Dear colleague,

You can decide whether a space group is symmorphic by comparing two integers: the lowest multiplicity among its Wyckoff positions, and the number of lattice points in the cell to which that multiplicity refers. The group is symmorphic if and only if the two are equal. I shall derive this for you from a fixed-point theorem for finite groups, then count the symmorphic types, and finally apply the test to silicon.

\paragraph{Premises and conventions.}
I work in three-dimensional Euclidean space and write points as columns of Cartesian coordinates. An isometry is denoted by $(W|w)$, where the orthogonal matrix $W$ is its linear part and the column $w$ its translation part. It moves points while the axes stay fixed:
\begin{equation}\label{act}
(W|w)\,x = Wx + w .
\end{equation}
In a product the right-hand factor acts first. Applying \eqref{act} twice gives the product, and solving it for $x$ gives the inverse:
\begin{equation}\label{prod}
(W|w)(W'|w') = (WW'|Ww'+w), \qquad (W|w)^{-1} = (W^{-1}|-W^{-1}w).
\end{equation}
The unit matrix is $E$, so that $(E|t)$ is a pure translation and $(E|0)$ is the identity. The order of a finite group $K$, its number of elements, is written $|K|$.

A space group $G$ is a group of isometries whose pure translations form a subgroup $T=\{(E|t): t\in\Lambda\}$, where the lattice $\Lambda$ consists of all integer combinations of three linearly independent vectors, called a primitive basis. The crystal is thus taken to be infinite and perfectly periodic, and $\Lambda$ contains every translation of $G$, the centring translations included. The point group $P$ is the set of linear parts that occur in $G$. By \eqref{prod} the linear part of a product is the product of the linear parts, so the map $\pi$ that sends $(W|w)$ to $W$ is a homomorphism of $G$ onto $P$. Its kernel is $T$.

If you move the origin to the point $q$, the new coordinates are $x'=x-q$, and the operation \eqref{act} takes $x'$ to $W(x'+q)+w-q$. Its symbol therefore changes according to
\begin{equation}\label{shift}
(W|w)\;\longrightarrow\;(W|w+Wq-q).
\end{equation}
The linear parts and the pure translations are unchanged, so $P$ and $\Lambda$ do not depend on the origin. I call $G$ symmorphic if there is an origin for which
\begin{equation}\label{symm}
G=\{(W|t): W\in P,\ t\in\Lambda\}.
\end{equation}

\paragraph{The point group is finite.}
Conjugating a translation with any operation of $G$ gives, by \eqref{prod},
\begin{equation}
(W|w)(E|t)(W|w)^{-1}=(E|Wt).
\end{equation}
The result is a translation in $G$, so $Wt\in\Lambda$. The same holds for $W^{-1}$, and hence each $W\in P$ maps $\Lambda$ onto itself. Now $W$ is determined by the images of the three vectors of a primitive basis. Each image is a lattice vector as long as the vector it comes from, and a ball contains finitely many lattice points. There are therefore finitely many possible matrices $W$, and $P$ is finite.

Two operations of $G$ with the same linear part differ by a lattice translation, because $(W|w')(W|w)^{-1}=(E|w'-w)$. If you pick one translation part $w_W$ for each $W$, the whole group is a union of $|P|$ cosets of $T$:
\begin{equation}\label{cosets}
G=\bigcup_{W\in P}\{(W|w_W+t): t\in\Lambda\}.
\end{equation}
Comparison with \eqref{symm} shows what has to be decided: whether one shift of origin can bring all the $w_W$ into $\Lambda$ at once.

\paragraph{The fixed-point theorem.}
An isometry carries the mean of a finite list of points into the mean of their images. Indeed, for $g=(W|w)$ and points $y_1,\dots,y_N$,
\begin{equation}\label{mean}
g\Bigl(\frac1N\sum_{i=1}^N y_i\Bigr)=\frac1N\sum_{i=1}^N Wy_i+w=\frac1N\sum_{i=1}^N (Wy_i+w)=\frac1N\sum_{i=1}^N gy_i .
\end{equation}
The first step uses the linearity of $W$. The second uses the fact that the $N$ weights $1/N$ add up to one, which lets $w$ be taken inside the sum.

Let $H$ be a finite subgroup of $G$ and $x$ any point. Form the mean of the images of $x$,
\begin{equation}\label{cen}
c=\frac{1}{|H|}\sum_{h\in H}hx .
\end{equation}
This is the centroid of the orbit of $x$ under $H$, even when some images coincide. To see it, let $H_x$ be the subgroup of $H$ that fixes $x$. Two images $hx$ and $h'x$ coincide if and only if $h^{-1}h'\in H_x$, so each distinct point of the orbit occurs $|H_x|$ times in the sum, and all of them carry the same weight.

Now act on $c$ with any $g\in H$. By \eqref{mean},
\begin{equation}\label{fix}
gc=\frac{1}{|H|}\sum_{h\in H}(gh)x=\frac{1}{|H|}\sum_{h'\in H}h'x=c .
\end{equation}
The middle step holds because $h\mapsto gh$ maps $H$ into itself and has the inverse $h'\mapsto g^{-1}h'$, so that it merely reorders the terms. This is the fixed-point theorem: \emph{a finite subgroup of a space group fixes the centroid of each of its orbits.}

If $x$ is itself fixed by $H$, then \eqref{cen} returns $c=x$. The centroids therefore make up the whole set of fixed points of $H$. That set solves the linear equations $Wx+w=x$ for all $(W|w)\in H$, and the theorem says that it is not empty. It is consequently a point, a line, a plane or all of space.

\paragraph{A finite subgroup is a copy of a subgroup of $P$.}
A translation $(E|t)$ with $t\neq0$ has the powers $(E|kt)$, which are different for different integers $k$. It cannot belong to a finite group, so $H$ and $T$ have nothing but the identity in common. Since $T$ is the kernel of $\pi$, the restriction of $\pi$ to $H$ has a trivial kernel and is one-to-one. Thus $H$ is mapped isomorphically onto the subgroup $\pi(H)$ of $P$, and Lagrange's theorem for finite groups gives
\begin{equation}\label{div}
H\cong\pi(H)\subseteq P, \qquad |H| \text{ divides } |P| .
\end{equation}

The fixed point makes this isomorphism explicit. For an element $(W|w)$ of $H$, equation \eqref{fix} reads $Wc+w=c$, so that
\begin{equation}\label{lin}
(W|w)=(W|c-Wc).
\end{equation}
Put $q=c$ in \eqref{shift}. The translation part becomes $c-Wc+Wc-c=0$, and it does so for all elements of $H$ together. With the origin at the centroid, $H$ consists of the operations $(W|0)$ with $W\in\pi(H)$.

\paragraph{Site groups.}
The site group $G_x$ of a point $x$ is the set of all operations of $G$ that fix $x$. It is defined for every point of space, whether or not an atom sits there. An element of $G_x$ with linear part $W$ must have the translation part $x-Wx$, so each $W$ occurs at most once in $G_x$. A site group is therefore finite, and by \eqref{div} its order divides $|P|$. Conversely, by \eqref{fix}, every finite subgroup lies in the site group of a centroid. The finite subgroups of $G$ are thus the same thing as the subgroups of its site groups.

You can obtain the order of a site group from the list \eqref{cosets}. The coset belonging to $W$ contains an operation that fixes $x$ if and only if $Wx+w_W+t=x$ for some $t\in\Lambda$. Hence
\begin{equation}\label{count}
|G_x|=\text{number of } W\in P \text{ with } x-Wx-w_W\in\Lambda .
\end{equation}
By \eqref{shift}, this is also the number of cosets whose translation parts fall into $\Lambda$ when you move the origin to $x$.

\paragraph{The criterion.}
I claim that the following three statements are equivalent.
\begin{enumerate}
\item[(a)] $G$ is symmorphic.
\item[(b)] $G$ contains a finite subgroup of order $|P|$.
\item[(c)] Some point has a site group of order $|P|$.
\end{enumerate}

Suppose (a), and choose the origin of \eqref{symm}. The operations $(W|0)$ with $W\in P$ all belong to $G$, and by \eqref{prod} they are closed under products and inverses. They form a subgroup of order $|P|$, which proves (b).

Suppose (b), and call the subgroup $H$. By the fixed-point theorem it lies in the site group $G_c$ of a centroid, so $|G_c|\ge|H|=|P|$. But $|G_c|$ divides $|P|$, so $|G_c|=|P|$, which proves (c).

Suppose (c), with the point $x$. Since $\pi$ is one-to-one on $G_x$, the image $\pi(G_x)$ is a subset of $P$ with $|P|$ elements, and is therefore all of $P$. Move the origin to $x$. By \eqref{lin} and \eqref{shift} the elements of $G_x$ become $(W|0)$, one for each $W\in P$. You may then choose $w_W=0$ in every coset, and \eqref{cosets} turns into \eqref{symm}. This proves (a) and closes the circle.

Statement (c) makes no reference to an origin. It follows from \eqref{count} that a symmorphic group shows translation parts outside $\Lambda$ whenever you describe it from a point whose site order is less than $|P|$. The presence of such parts in one list of operations therefore does not settle the question, whereas the largest site order does.

\paragraph{The criterion in terms of multiplicities.}
Choose a cell spanned by three linearly independent vectors of $\Lambda$, with fractional coordinates running from $0$ inclusive to $1$ exclusive. Its edges generate a sublattice $\Lambda_0$, and the cell contains one point from each class of points modulo $\Lambda_0$. The lattice $\Lambda$ splits into $n$ such classes, where $n$ is the volume of the cell divided by that of a primitive cell. The cell therefore holds $n$ points of $\Lambda$, and likewise $n$ points of any shifted copy of $\Lambda$. The multiplicity $m(x)$ is the number of points of the orbit of $x$ under $G$ that lie in the cell.

I first count the points of the orbit modulo $\Lambda$. Take $g$ and $g'$ in $G$, with linear parts $W$ and $W'$. If $g'x$ and $gx$ differ by a lattice vector, then $g'x=\tau gx$ for some $\tau\in T$. The operation $g^{-1}\tau^{-1}g'$ then fixes $x$, and taking its linear part gives $W^{-1}W'\in\pi(G_x)$. Conversely, let $W^{-1}W'=\pi(s)$ with $s\in G_x$. Then $g'$ and $gs$ have the same linear part, so $g'=\tau gs$ for some $\tau\in T$, and $g'x=\tau gx$.

The classes of orbit points modulo $\Lambda$ thus correspond one-to-one to the left cosets of $\pi(G_x)$ in $P$, of which there are $|P|/|G_x|$. Each class is a complete shifted copy of $\Lambda$, because $G$ contains all of $T$, and so each contributes $n$ points to the cell. Therefore
\begin{equation}\label{mult}
m(x)=n\,\frac{|P|}{|G_x|}.
\end{equation}

A Wyckoff position is the set of all points whose site groups are conjugate in $G$ to a given site group. Conjugate groups have the same order, so all points of a Wyckoff position have the same multiplicity. By \eqref{div} and \eqref{mult} this multiplicity is a whole multiple of $n$, and it is lowest where the site order is highest. Writing $m_{\min}$ for the lowest value, the equivalence of (a) and (c) becomes
\begin{equation}\label{crit}
G \text{ is symmorphic}\iff \max_x|G_x|=|P| \iff m_{\min}=n .
\end{equation}
In a group that is not symmorphic, every multiplicity is at least $2n$. The premises of \eqref{crit} are that $G$ is a group of isometries with a three-dimensional lattice of translations, that $\Lambda$ includes all these translations, and that $m$ and $n$ refer to the same cell.

For your structures this has a direct consequence. The atoms of one species form a union of orbits. If some species has $n$ atoms in the cell, one per primitive cell, they form a single orbit of multiplicity $n$, and the group is symmorphic. If every occupied orbit has a multiplicity greater than $n$, you must still examine the empty positions, since the minimum in \eqref{crit} runs over all points of space.

\paragraph{The number of symmorphic types.}
Two space groups $G$ and $G'$ are of the same type if an affine map $(A|a)$ with $\det A>0$ conjugates one into the other. The matrix $A$ need not be orthogonal, and the rules \eqref{prod} hold for such maps as well. They give
\begin{equation}\label{conj}
(A|a)(W|w)(A|a)^{-1}=(AWA^{-1}|Aw+a-AWA^{-1}a).
\end{equation}
Setting $W=E$ shows how the lattice transforms, and the linear part shows how the point group transforms:
\begin{equation}\label{arith}
\Lambda'=A\Lambda, \qquad P'=APA^{-1}.
\end{equation}
The conjugation also carries the site group of $x$ onto that of $Ax+a$. Site orders are preserved, so by \eqref{crit} being symmorphic is a property of the type.

Conversely, let two symmorphic groups, each written in the form \eqref{symm}, satisfy \eqref{arith} for some invertible $A$. By \eqref{conj}, the map $(A|0)$ turns $(W|t)$ into $(AWA^{-1}|At)$, and hence turns $G$ into $G'$. The sign of the determinant is no obstacle: $-A$ satisfies \eqref{arith} whenever $A$ does, and in three dimensions its determinant has the opposite sign. Two symmorphic groups are therefore of the same type if and only if \eqref{arith} holds.

Referred to primitive bases, $P$ and $P'$ are finite groups of integer matrices, and a map of $\Lambda$ onto $\Lambda'$ is an integer matrix of determinant $\pm1$, an element of $GL(3,\mathbb Z)$. Condition \eqref{arith} then says that the two groups are conjugate in $GL(3,\mathbb Z)$. The conjugacy classes of finite subgroups of $GL(3,\mathbb Z)$ are called arithmetic crystal classes.

Every such class yields a symmorphic group. For a finite subgroup $K$ of $GL(3,\mathbb Z)$, form
\begin{equation}
\Gamma=\sum_{M\in K}M^{\top}M .
\end{equation}
This matrix is symmetric and positive definite, and the reordering used in \eqref{fix} gives $M^{\top}\Gamma M=\Gamma$ for each $M\in K$. Choose a matrix $B$ with $B^{\top}B=\Gamma$. The matrices $W=BMB^{-1}$ obey $W^{\top}W=(B^{-1})^{\top}\Gamma B^{-1}=E$, and they preserve the lattice spanned by the columns of $B$. With these matrices and this lattice, \eqref{symm} defines a space group. Symmorphic types and arithmetic classes thus correspond one-to-one.

I take the list of classes from the classification theorem for the finite subgroups of $GL(3,\mathbb Z)$. It pairs each crystallographic point group with each Bravais lattice of its crystal system, and it counts a pairing twice when the point group has two inequivalent orientations on the lattice:
\begin{center}
\begin{tabular}{lcccc}
System & Point groups & Lattices & Doubled & Classes\\
\hline
triclinic & 2 & 1 & 0 & 2\\
monoclinic & 3 & 2 & 0 & 6\\
orthorhombic & 3 & 4 & 1 & 13\\
tetragonal & 7 & 2 & 2 & 16\\
trigonal & 5 & 2 & 3 & 13\\
hexagonal & 7 & 1 & 1 & 8\\
cubic & 5 & 3 & 0 & 15
\end{tabular}
\end{center}
The trigonal row includes both the hexagonal and the rhombohedral lattice. The doubled pairings are $Cmm2$ and $Amm2$; $P\bar42m$ and $P\bar4m2$; $I\bar42m$ and $I\bar4m2$; $P321$ and $P312$; $P3m1$ and $P31m$; $P\bar3m1$ and $P\bar31m$; $P\bar6m2$ and $P\bar62m$. The 66 pairings and the 7 second orientations give 73 symmorphic types.

\paragraph{Silicon.}
Silicon is listed with the diamond structure, space group No.~227, in the compiled values of Wing (2021); the symbol of this group is $Fd\bar3m$. I treat the atoms as identical points and take the edge of the cubic cell as the unit of length. Let $\Lambda$ be the face-centred lattice, made of the vectors whose coordinates are multiples of $\frac12$ with an integer sum. The primitive basis $(0,\frac12,\frac12)$, $(\frac12,0,\frac12)$, $(\frac12,\frac12,0)$ spans the volume $\frac14$, so the cube has $n=4$. The diamond structure is the set
\begin{equation}
S=\Lambda\cup(\Lambda+d), \qquad d=(\tfrac14,\tfrac14,\tfrac14),
\end{equation}
and $G$ is the group of all isometries that map $S$ onto itself.

Every vector of $\Lambda$ is a translation of $G$. Any translation of $G$ takes the origin into $S$, so the remaining candidates lie in $\Lambda+d$. These would take $d$ into $\Lambda+2d$, whose points have coordinates that are multiples of $\frac12$ with a non-integer sum. Such points belong neither to $\Lambda$ nor to $\Lambda+d$. The lattice of $G$ is therefore $\Lambda$ itself.

The vectors of unit length in $\Lambda$ are the six along the positive and negative cube axes. Each $W\in P$ permutes them, so it permutes the coordinates and changes some of their signs. There are $3!\cdot2^3=48$ such matrices. Call one even or odd according to its number of minus signs. For even $W$, the vector $Wd-d$ is zero or has two entries $-\frac12$ and one zero. It lies in $\Lambda$, so $(W|0)$ maps each half of $S$ onto itself. For odd $W$, the vector $Wd+d$ is zero or has two entries $\frac12$ and one zero, so $(W|d)$ exchanges the two halves. All the matrices therefore occur: $P$ is the full cubic group $m\bar3m$, and in \eqref{cosets} you may take
\begin{equation}\label{si}
w_W=0 \quad (W \text{ even}), \qquad w_W=d \quad (W \text{ odd}).
\end{equation}
The even matrices form the tetrahedral group $\bar43m$, of order 24.

A site of order $|P|$ would have to satisfy the condition in \eqref{count} for every $W$. For the inversion $-E$, which is odd, and for the even rotation $\mathrm{diag}(-1,-1,1)$, the conditions on $x=(x_1,x_2,x_3)$ are
\begin{equation}
2x-d\in\Lambda, \qquad (2x_1,2x_2,0)\in\Lambda .
\end{equation}
The first makes $2x_1$ an odd multiple of $\frac14$, and the second makes it a multiple of $\frac12$. No point, occupied or empty, satisfies both. Every site order is thus a proper divisor of $|P|$, and is at most $|P|/2$. At the origin the condition in \eqref{count} reads $-w_W\in\Lambda$, which the even matrices satisfy and the odd ones do not. The bound is reached there, with the site group $\bar43m$.

You can see the conflict between the two conditions along the bond $x=(u,u,u)$ from the atom at the origin to the atom at $d$. The figure shows the squared distance from the nearest point of $\Lambda$ of $2x-d$, for the inversion, and of $(2x_1,2x_2,0)$, for the twofold rotation, so that a condition holds where its curve reaches zero. The rotation's curve vanishes at the two atoms, $u=0$ and $u=\frac14$, and the inversion's only at the midpoint $u=\frac18$, so no point of the bond satisfies both.

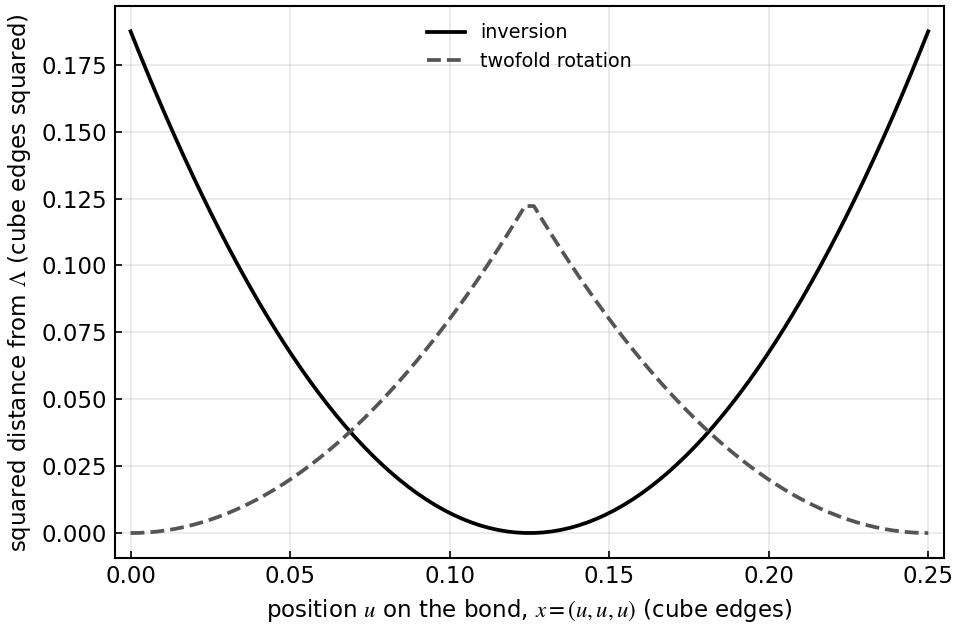

To follow the argument in numbers, take the fourfold rotoinversion
\begin{equation}
h(x_1,x_2,x_3)=(x_2,\ \tfrac12-x_1,\ \tfrac12-x_3).
\end{equation}
Its linear part is even and its translation part $(0,\frac12,\frac12)$ lies in $\Lambda$, so it belongs to $G$. Its square sends $x$ to $(\frac12-x_1,\frac12-x_2,x_3)$, and its fourth power is the identity, so it generates a subgroup $H$ of order 4. From a freely chosen starting point $p$ you get the orbit
\begin{equation}
\begin{aligned}
p&=(0.11,\ 0.23,\ 0.37),\\
hp&=(0.23,\ 0.39,\ 0.13),\\
h^2p&=(0.39,\ 0.27,\ 0.37),\\
h^3p&=(0.27,\ 0.11,\ 0.13).
\end{aligned}
\end{equation}
Its centroid \eqref{cen} is $c=(0.25,\ 0.25,\ 0.25)$, the atom at $d$, and substitution confirms $hc=c$. Counting the matrices in \eqref{count} with the translation parts \eqref{si}, and then using \eqref{mult}, gives these site orders and multiplicities:
\begin{center}
\begin{tabular}{lcc}
Point & $|G_x|$ & $m(x)$\\
\hline
starting point $p$ & 1 & 192\\
midpoint $d/2$ between two atoms & 12 & 16\\
centroid $c=d$ & 24 & 8\\
atom at the origin & 24 & 8
\end{tabular}
\end{center}
The order of $H$ divides that of $G_c$, which in turn divides $|P|$. The highest site order is 24, against $|P|=48$, and the lowest multiplicity is
\begin{equation}
m_{\min}=4\times\frac{48}{24}=8=2n .
\end{equation}
By \eqref{crit}, the space group of silicon is not symmorphic: whichever origin you choose, at least 24 of its 48 cosets keep translation parts outside the lattice.